\textbf{Student.} I stopped a self-consistency cycle early and used the Hellmann--Feynman force from the last output density. You say a term is missing. Which energy is that force supposed to differentiate?

\textbf{Lecturer.} The Harris--Foulkes energy. First the premises. I use Hartree atomic units: lengths in $a_0$, energies in $E_h$. The cell is neutral, its lattice vectors are fixed, and the $\mathbf G=0$ Coulomb terms are removed together. Energies, traces and integrals are per cell, the kernel includes periodic images, and moving atom $I$ moves its images too. For an isolated molecule the integrals run over all space. The external potential $v(\mathbf r)=\sum_J v_J(\mathbf r-\boldsymbol\tau_J)$ is local. The basis does not move with the atoms. At each $\mathbf k$ point a fixed number of doubly occupied states is separated by a gap from the empty ones. Define
\begin{equation}
V_{\rm Hxc}[n](\mathbf r)=\frac{\delta E_{\rm Hxc}}{\delta n(\mathbf r)},\qquad
K(\mathbf r,\mathbf r')=\left.\frac{\delta^2E_{\rm Hxc}}{\delta n(\mathbf r)\,\delta n(\mathbf r')}\right|_{n_{\rm in}} .
\end{equation}
Write $V_{\rm in}=V_{\rm Hxc}[n_{\rm in}]$ and $V_{\rm out}=V_{\rm Hxc}[n_{\rm out}]$. One diagonalisation of $H=-\tfrac12\nabla^2+v+V_{\rm in}$ gives the eigenvalues $\varepsilon_i$ and the output density $n_{\rm out}$. The energy is
\begin{equation}
E_{\rm HF}[n_{\rm in}]=\sum_i f_i\varepsilon_i-\int n_{\rm in}V_{\rm in}\,d\mathbf r+E_{\rm Hxc}[n_{\rm in}]+E_{\rm ion}.
\label{eq:ehf}
\end{equation}

\textbf{Student.} The orbitals respond when an atom moves. Why should I believe that their response drops out before self-consistency?

\textbf{Lecturer.} Because they are eigenstates of $H$, whatever density was used to build $H$. Let $P$ project onto the occupied states and let $Q=1-P$. Then $\sum_i f_i\varepsilon_i=2\,{\rm Tr}(PH)$. Differentiating $P^2=P$ gives
\begin{equation}
\partial P=(\partial P)P+P\,\partial P .
\end{equation}
Multiplying by $P$ from both sides gives $P(\partial P)P=0$, and multiplying by $Q$ from both sides gives $Q(\partial P)Q=0$. Since $H$ commutes with $P$, it has no block between the occupied and empty spaces, so ${\rm Tr}(H\,\partial P)=0$. The basis is fixed, so $\partial H$ contains the change of the potentials alone:
\begin{equation}
\frac{\partial}{\partial\boldsymbol\tau_I}\sum_i f_i\varepsilon_i
=\int n_{\rm out}\left(\frac{\partial v}{\partial\boldsymbol\tau_I}
+\frac{\partial V_{\rm in}}{\partial\boldsymbol\tau_I}\right)d\mathbf r .
\label{eq:band}
\end{equation}

\textbf{Student.} So the extra piece is $\int n_{\rm out}\,\partial V_{\rm in}$. Where does the difference of densities come from?

\textbf{Lecturer.} From the double-counting terms. The chain rule gives
\begin{equation}
\frac{\partial V_{\rm in}(\mathbf r)}{\partial\boldsymbol\tau_I}
=\int K(\mathbf r,\mathbf r')\frac{\partial n_{\rm in}(\mathbf r')}{\partial\boldsymbol\tau_I}\,d\mathbf r' .
\label{eq:chain}
\end{equation}
In the derivative of $-\int n_{\rm in}V_{\rm in}+E_{\rm Hxc}[n_{\rm in}]$, the two terms $\mp\int V_{\rm in}\,\partial n_{\rm in}$ cancel. What remains is
\begin{equation}
-\iint n_{\rm in}(\mathbf r)K(\mathbf r,\mathbf r')
\frac{\partial n_{\rm in}(\mathbf r')}{\partial\boldsymbol\tau_I}\,d\mathbf r\,d\mathbf r' .
\label{eq:dc}
\end{equation}
Define the Hellmann--Feynman force for a density $n$ as
\begin{equation}
\mathbf F_I^{\rm HellFeyn}[n]=-\int n\,\frac{\partial v}{\partial\boldsymbol\tau_I}\,d\mathbf r-\frac{\partial E_{\rm ion}}{\partial\boldsymbol\tau_I}.
\end{equation}
Adding \eqref{eq:band} and \eqref{eq:dc}, using \eqref{eq:chain}, and reversing the sign gives, with $\delta n=n_{\rm out}-n_{\rm in}$,
\begin{equation}
\boxed{\;\mathbf F_I=\mathbf F_I^{\rm HellFeyn}[n_{\rm out}]
-\iint\delta n(\mathbf r)K(\mathbf r,\mathbf r')
\frac{\partial n_{\rm in}(\mathbf r')}{\partial\boldsymbol\tau_I}\,d\mathbf r\,d\mathbf r'\;}
\label{eq:force}
\end{equation}

\textbf{Student.} I could freeze $n_{\rm in}$ while the atom moves. Then your correction is zero.

\textbf{Lecturer.} Then you differentiate another function of the positions. The force depends on the rule that assigns $n_{\rm in}$ to each geometry. Take the rule of rigid atomic densities, $n_{\rm in}=\sum_J n_J^{\rm atom}(\mathbf r-\boldsymbol\tau_J)$. Then $\partial n_{\rm in}/\partial\boldsymbol\tau_I=\partial n_I^{\rm atom}/\partial\boldsymbol\tau_I$, summed over the images of $I$ in a crystal. If $E_{\rm Hxc}$ is smooth along the line from $n_{\rm in}$ to $n_{\rm out}$, a Taylor expansion gives $V_{\rm out}-V_{\rm in}=\int K\,\delta n\,d\mathbf r'+O(\delta n^2)$. As $K$ is symmetric,
\begin{equation}
\mathbf F_I=\mathbf F_I^{\rm HellFeyn}[n_{\rm out}]
-\int(V_{\rm out}-V_{\rm in})\frac{\partial n_I^{\rm atom}}{\partial\boldsymbol\tau_I}\,d\mathbf r+O(\delta n^2).
\label{eq:practical}
\end{equation}

\textbf{Student.} And how far is this energy from the Kohn--Sham energy of the output density?

\textbf{Lecturer.} Let $T_s$ be the kinetic energy of the output orbitals. Their eigenvalue sum is $T_s+\int n_{\rm out}(v+V_{\rm in})$, so
\begin{equation}
E_{\rm HF}[n_{\rm in}]=T_s+\int n_{\rm out}v\,d\mathbf r+\int V_{\rm in}\,\delta n\,d\mathbf r+E_{\rm Hxc}[n_{\rm in}]+E_{\rm ion}.
\end{equation}
Subtract this from $E_{\rm KS}[n_{\rm out}]=T_s+\int n_{\rm out}v+E_{\rm Hxc}[n_{\rm out}]+E_{\rm ion}$ and expand $E_{\rm Hxc}[n_{\rm out}]$ about $n_{\rm in}$. The zeroth- and first-order terms cancel:
\begin{equation}
E_{\rm KS}[n_{\rm out}]-E_{\rm HF}[n_{\rm in}]
=\frac12\iint\delta n(\mathbf r)K(\mathbf r,\mathbf r')\delta n(\mathbf r')\,d\mathbf r\,d\mathbf r'+O(\delta n^3).
\end{equation}

\textbf{Student.} Show me the force correction for a case where I can check the sign.

\textbf{Lecturer.} Take an isolated H$_2$ model with nuclei $A$ and $B$ at the chosen distance $d=1.4\,a_0$. The input is two overlapping hydrogen 1s densities, $n_{\rm in}=\varphi_a^2+\varphi_b^2$, with $\varphi=e^{-r}/\sqrt\pi$ about each nucleus. I omit correlation. For two electrons in one spatial orbital, exchange cancels half the Hartree energy, so the model functional is
\begin{equation}
E_{\rm Hxc}[n]=\frac14\iint\frac{n(\mathbf r)n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d\mathbf r\,d\mathbf r',
\qquad K=\frac{1}{2|\mathbf r-\mathbf r'|}.
\end{equation}
This $K$ does not depend on the density, so the remainder in \eqref{eq:practical} is zero here.

\textbf{Student.} If your orbitals are 1s functions on the atoms, the basis moves and your premise fails.

\textbf{Lecturer.} I therefore make it part of the model that the two basis functions stay where they are when nucleus $B$ moves, while its input density moves with it. At the starting geometry, reflection symmetry makes the eigenstates even and odd. Their eigenvalues are $-0.621\,E_h$ and $-0.0136\,E_h$, so both electrons occupy the even state:
\begin{equation}
n_{\rm out}=\frac{(\varphi_a+\varphi_b)^2}{1+S},\qquad
S=e^{-d}\left(1+d+\frac{d^2}{3}\right).
\end{equation}
Let $r$ be the distance from $B$ and $\mu$ the cosine of the angle to the direction from $A$ to $B$. The distance from $A$ is $s=\sqrt{r^2+d^2+2rd\mu}$, and $d\mathbf r=2\pi r^2\,dr\,d\mu$ after the azimuthal integration. A positive force pushes $B$ away from $A$. With $\partial(1/r)/\partial\tau_B=\mu/r^2$ and $v_B=-1/r$,
\begin{equation}
F_B^{\rm HellFeyn}=\frac1{d^2}+2\pi\int_0^\infty\!dr\int_{-1}^{1}\!d\mu\;\mu\,n_{\rm out}.
\end{equation}
For the correction, Gauss's law replaces the unit charge by the part of the 1s charge inside radius $r$:
\begin{equation}
q(r)=\int_0^r4x^2e^{-2x}\,dx=1-e^{-2r}(1+2r+2r^2).
\end{equation}
Thus $\int K\,\partial n_{\rm in}/\partial\tau_B\,d\mathbf r'=q(r)\mu/(2r^2)$, and
\begin{equation}
\Delta F_B=-\pi\int_0^\infty\!dr\int_{-1}^{1}\!d\mu\;\mu\,q(r)\,(n_{\rm out}-n_{\rm in}).
\end{equation}
The integrals give $F_B^{\rm HellFeyn}=0.169\,E_h/a_0$ and $\Delta F_B=0.00568\,E_h/a_0$. The correction is positive.

Compare the output density with the input density along the line through the nuclei, at $d=1.4\,a_0$: the output is higher in the middle of the bond and lower at the nuclei and beyond them. Seen from $B$, the surplus in the middle lies at $\mu<0$ and the deficit beyond $B$ at $\mu>0$, so both contribute positively to $\Delta F_B$.

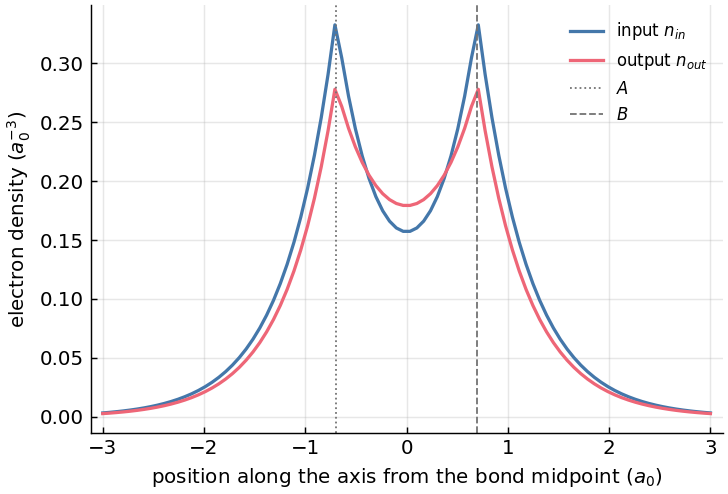

\textbf{Student.} That still trusts your formula. Differentiate the energy itself.

\textbf{Lecturer.} Displace nucleus $B$ and its input density by $\pm h$ along the axis, with $h=0.005\,a_0$. Keep both basis functions fixed, diagonalise the $2\times2$ problem again, and insert the lower eigenvalue in \eqref{eq:ehf}. The central difference gives
\begin{equation}
-\frac{E_{\rm HF}(+h)-E_{\rm HF}(-h)}{2h}=0.175\,E_h/a_0,
\end{equation}
while $F_B^{\rm HellFeyn}+\Delta F_B=0.175\,E_h/a_0$. The two agree within 0.1 per cent. In this model the Harris--Foulkes force on $B$ is $9.00$ eV/\AA, of which the non-self-consistency correction supplies $0.292$ eV/\AA.